# Square-root thickness rule for multiple field plates

## Problem

A lateral AlGaN-channel transistor is in its off state. Between gate and drain, $N$ grounded field plates lie in aluminium oxide. They adjoin one another, and the oxide beneath them becomes thicker in abrupt steps towards the drain.

(a) Derive the equation for the channel potential beneath plate $i$. [4 marks]

(b) Relate the fields at the steps to one another for plates of finite length. [5 marks]

(c) Find the peak field at each internal step for long plates. [4 marks]

(d) Find the thicknesses that make all internal peaks equal, and show that they minimise the largest peak. [3 marks]

(e) Design a four-plate model device and check its plate lengths. [4 marks]

## Premises and conventions

1. The coordinate $x$ runs from gate to drain. Plate $i$ covers $x_{i-1}<x<x_i$ and has length $L_i=x_i-x_{i-1}$. The internal steps are at $x_1,\dots,x_{N-1}$.
2. All plates are of one metal and grounded, so they share one electrostatic potential, which is set to zero. The channel potential relative to them is $V(x)$. The symbol $F=dV/dx$ denotes the lateral field strength, so the field component along $+x$ is $-F$.
3. Lateral flux is carried in a semiconductor slab of depth $h$ and permittivity $\varepsilon_s$. The lateral field is uniform over this depth, no vertical flux leaves the bottom of the slab, and lateral flux in the barrier and oxide is left out of the model.
4. The slab contains the channel and is depleted of electrons beneath all plates. Its fixed charge per area, polarisation charge included, is $\sigma=qn_s>0$, the same beneath every plate. Here $q$ is the elementary charge, and $n_s$ is the electron sheet density that would neutralise the slab.
5. Above the slab lie a barrier of thickness $t_b$ and permittivity $\varepsilon_b$, then oxide of thickness $d_i$ and permittivity $\varepsilon$. The oxide and the barrier–oxide interface carry no net charge. Polarisation charges are counted explicitly as charges, so flux density means permittivity times field.
6. The fields $F_0$ and $F_N$ at the two outer ends of the plate array are given, finite and non-negative.

## Solution

### (a) Channel equation

**Effective thickness.** Let $D$ be the upward flux density between channel and plate. It is continuous through the uncharged barrier–oxide interface, so the potential drop is

$$V=D\left(\frac{t_b}{\varepsilon_b}+\frac{d_i}{\varepsilon}\right)=\frac{D\,t_i}{\varepsilon},\qquad t_i=d_i+\frac{\varepsilon}{\varepsilon_b}\,t_b. \tag{1}$$

Thus $t_i$ is the thickness of a single layer of permittivity $\varepsilon$ that has the same capacitance per area as the two layers together. It is the thickness that enters the rule.

**Gauss's law.** Take a slice of the slab of length $dx$ and unit width. The outward flux through its top is $(\varepsilon V/t_i)\,dx$. The net outward flux through its two sides is $-\varepsilon_s h\,V''\,dx$, because the field component along $+x$ is $-V'$. The enclosed charge is $\sigma\,dx$. Therefore

$$-\varepsilon_s h\,V''+\frac{\varepsilon}{t_i}V=\sigma .$$

Division by $\varepsilon_s h$ gives

$$V''=\frac{V}{\lambda_i^2}-S,\qquad \lambda_i^2=\frac{\varepsilon_s h}{\varepsilon}\,t_i,\qquad S=\frac{\sigma}{\varepsilon_s h}. \tag{2}$$

The source term $S$ is common to all plates, while $\lambda_i^2$ is proportional to $t_i$. The constant solution beneath plate $i$ is

$$V_i=S\lambda_i^2=\frac{\sigma t_i}{\varepsilon}. \tag{3}$$

### (b) Fields at the steps

**Solution beneath one plate.** Write $F_i=V'(x_i)$ and $\ell_i=L_i/\lambda_i$. Equation (2) is linear and of second order, so its general solution has two constants. The end values $V'(x_{i-1})=F_{i-1}$ and $V'(x_i)=F_i$ fix them:

$$V(x)=V_i+\frac{\lambda_i}{\sinh \ell_i}\left[F_i\cosh\frac{x-x_{i-1}}{\lambda_i}-F_{i-1}\cosh\frac{x_i-x}{\lambda_i}\right]. \tag{4}$$

Each hyperbolic cosine solves the homogeneous equation, and $V_i$ is the particular solution. Differentiation gives

$$V'(x)=\frac{1}{\sinh \ell_i}\left[F_i\sinh\frac{x-x_{i-1}}{\lambda_i}+F_{i-1}\sinh\frac{x_i-x}{\lambda_i}\right], \tag{5}$$

which has the required values at both ends.

**Matching.** The potential is continuous at a step. The field is continuous too: for a slice that straddles the step, both the enclosed charge and the flux through the top vanish with the length of the slice, so the fluxes through its two sides become equal. One value $F_i$ therefore serves both plates at $x_i$.

Equation (4) for plate $i$ at its right end, set equal to the same equation for plate $i+1$ at its left end, gives

$$V_i+\lambda_i\left[F_i\coth\ell_i-\frac{F_{i-1}}{\sinh\ell_i}\right]
=V_{i+1}+\lambda_{i+1}\left[\frac{F_{i+1}}{\sinh\ell_{i+1}}-F_i\coth\ell_{i+1}\right].$$

With $V_i=S\lambda_i^2$, this becomes

$$\left(\lambda_i\coth\ell_i+\lambda_{i+1}\coth\ell_{i+1}\right)F_i-\frac{\lambda_iF_{i-1}}{\sinh\ell_i}-\frac{\lambda_{i+1}F_{i+1}}{\sinh\ell_{i+1}}=S\left(\lambda_{i+1}^2-\lambda_i^2\right) \tag{6}$$

for $i=1,\dots,N-1$. These are $N-1$ linear equations for the $N-1$ internal step fields.

### (c) Long plates

**Limit of the step fields.** Let every $\ell_i$ tend to infinity at fixed $\lambda_i$. Then $\coth\ell_i\to1$ and $1/\sinh\ell_i\to0$. The matrix of system (6) tends to a diagonal matrix with positive entries $\lambda_i+\lambda_{i+1}$, and the terms containing the given end fields vanish. Matrix inversion is continuous at an invertible matrix, so the solution tends to

$$F_i=\frac{S(\lambda_{i+1}^2-\lambda_i^2)}{\lambda_i+\lambda_{i+1}}=S(\lambda_{i+1}-\lambda_i). \tag{7}$$

The potential difference between neighbouring plateaus is proportional to the difference of the squares of the decay lengths. It is dropped over the sum of those lengths, which leaves their plain difference.

**The step is the peak.** At a fixed distance $s$ to the left of step $i$, the first term of (5) contains

$$\frac{\sinh(\ell_i-s/\lambda_i)}{\sinh\ell_i}\to e^{-s/\lambda_i},$$

while the second term tends to zero. The same argument applies on the right with $\lambda_{i+1}$. Hence

$$V'\to F_i e^{-s/\lambda_i}\ \text{(left)},\qquad V'\to F_i e^{-s/\lambda_{i+1}}\ \text{(right)}. \tag{8}$$

Since $t_{i+1}>t_i$, the value $F_i$ is positive. The field falls on both sides of the step, so $F_i$ is the local peak.

**Thickness form.** Insert $\lambda_i=\sqrt{\varepsilon_s h t_i/\varepsilon}$ and $S=\sigma/(\varepsilon_s h)$ into (7):

$$\boxed{F_i=K\left(\sqrt{t_{i+1}}-\sqrt{t_i}\right),\qquad K=\frac{\sigma}{\sqrt{\varepsilon\,\varepsilon_s h}}} \tag{9}$$

**Check by integration.** The area under the two exponentials in (8) is $F_i(\lambda_i+\lambda_{i+1})$. By (7) this equals $S(\lambda_{i+1}^2-\lambda_i^2)=V_{i+1}-V_i$, the required potential difference.

### (d) Equal peaks

The factor $K$ is positive and common to all steps. The internal peaks are therefore equal if and only if the increments of $\sqrt{t_i}$ are equal:

$$\boxed{\sqrt{t_i}=\sqrt{t_1}+\frac{i-1}{N-1}\left(\sqrt{t_N}-\sqrt{t_1}\right)} \tag{10}$$

The common peak field is

$$F_*=\frac{K\left(\sqrt{t_N}-\sqrt{t_1}\right)}{N-1}. \tag{11}$$

**Minimum of the largest peak.** Keep $t_1$, $t_N$ and $N$ fixed. For any increasing intermediate thicknesses, the sum of (9) telescopes:

$$\sum_{i=1}^{N-1}F_i=K\left(\sqrt{t_N}-\sqrt{t_1}\right)=(N-1)F_* .$$

The mean peak is thus $F_*$ for every such choice. The largest of a set of numbers is at least their mean, with equality if and only if all are equal. Rule (10) therefore gives the smallest possible value of the largest internal peak.

**Equal thickness increments.** If instead $t_{i+1}-t_i=\Delta$ for every $i$, then

$$F_i=\frac{K\Delta}{\sqrt{t_{i+1}}+\sqrt{t_i}}.$$

The denominator grows with $i$, so the first internal step has the largest peak.

### (e) Numerical illustration

**Data.** Consider a model AlGaN-channel device with $N=4$ plates in aluminium oxide. The deposited oxide is 100 nm thick beneath the first plate and 900 nm beneath the last. Each plate is 3000 nm long.

The following model parameters are assumed:

- sheet density $n_s=$ 5 × 10¹² cm$^{-2}$
- slab depth $h=$ 200 nm
- barrier thickness $t_b=$ 25 nm
- relative permittivities 8 for the oxide, 9 for the barrier and 9.5 for the slab
- end fields $F_0=F_4=$ 5 × 10⁵ V/cm

**Thicknesses.** By (1), the barrier adds 22.2 nm to each oxide thickness. The end values are then $t_1=$ 122 nm and $t_4=$ 922 nm. Their square roots differ by 19.3 nm$^{1/2}$, and a third of this is the increment 6.44 nm$^{1/2}$. Equations (10), (1), (2) and (3) give:

| Plate | $\sqrt{t_i}$ (nm$^{1/2}$) | $t_i$ (nm) | Oxide $d_i$ (nm) | $\lambda_i$ (nm) | $V_i$ (V) |
|---|---|---|---|---|---|
| 1 | 11.1 | 122 | 100 | 170 | 13.8 |
| 2 | 17.5 | 306 | 284 | 270 | 34.6 |
| 3 | 23.9 | 573 | 550 | 369 | 64.8 |
| 4 | 30.4 | 922 | 900 | 468 | 104 |

The square roots are equally spaced in the effective thickness $t_i$. The oxide thickness to deposit follows by subtracting the barrier contribution.

**Peak field.** Equation (11) gives the common long-plate value

$$F_*=4.72 × 10⁵\ \text{V/cm}.$$

**Plate lengths.** The shortest plate in units of its own decay length is the last, with $L_4/\lambda_4=$ 6.41. Solving the three equations (6) with the stated lengths and end fields gives

- $F_1=$ 4.724 × 10⁵ V/cm
- $F_2=$ 4.726 × 10⁵ V/cm
- $F_3=$ 4.735 × 10⁵ V/cm

Each differs from $F_*$ by less than 1 %, so the long-plate rule holds to that accuracy in this model device.

**Comparison.** Equal increments of thickness between the same $t_1$ and $t_4$ would give long-plate peaks of 6.36 × 10⁵, 4.32 × 10⁵ and 3.50 × 10⁵ V/cm. The largest is 1.35 times $F_*$. Equal spacing of the square roots removes this excess while leaving the sum of the three peaks unchanged.

The plot below shows the three long-plate peaks (9) when the powers $t_i^p$ are equally spaced, with $t_1=$ 122 nm, $t_4=$ 922 nm and the other model parameters held fixed. The curves cross at $p=1/2$, the square-root rule, where all three peaks equal $F_*$. For smaller $p$ the last internal step has the largest peak, and for larger $p$, including equal thickness increments at $p=1$, the first one does.

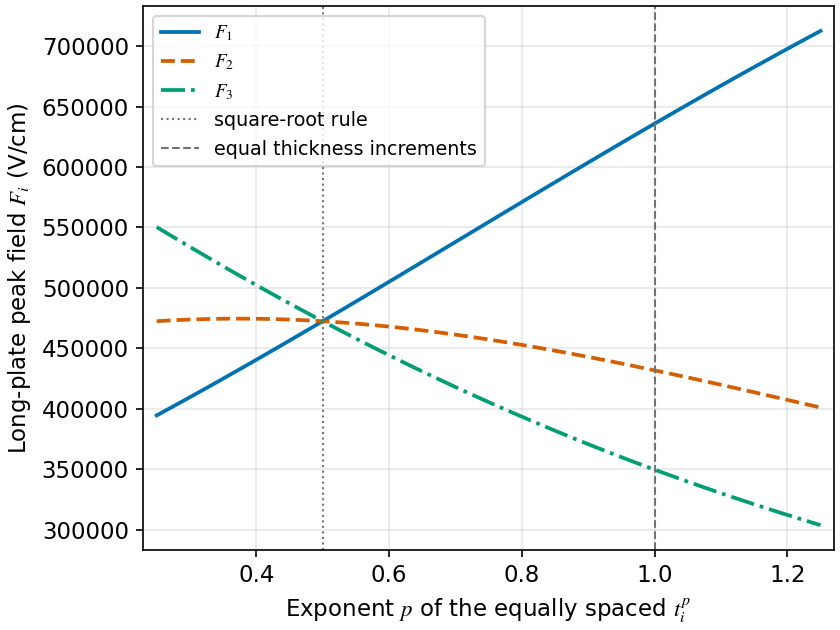

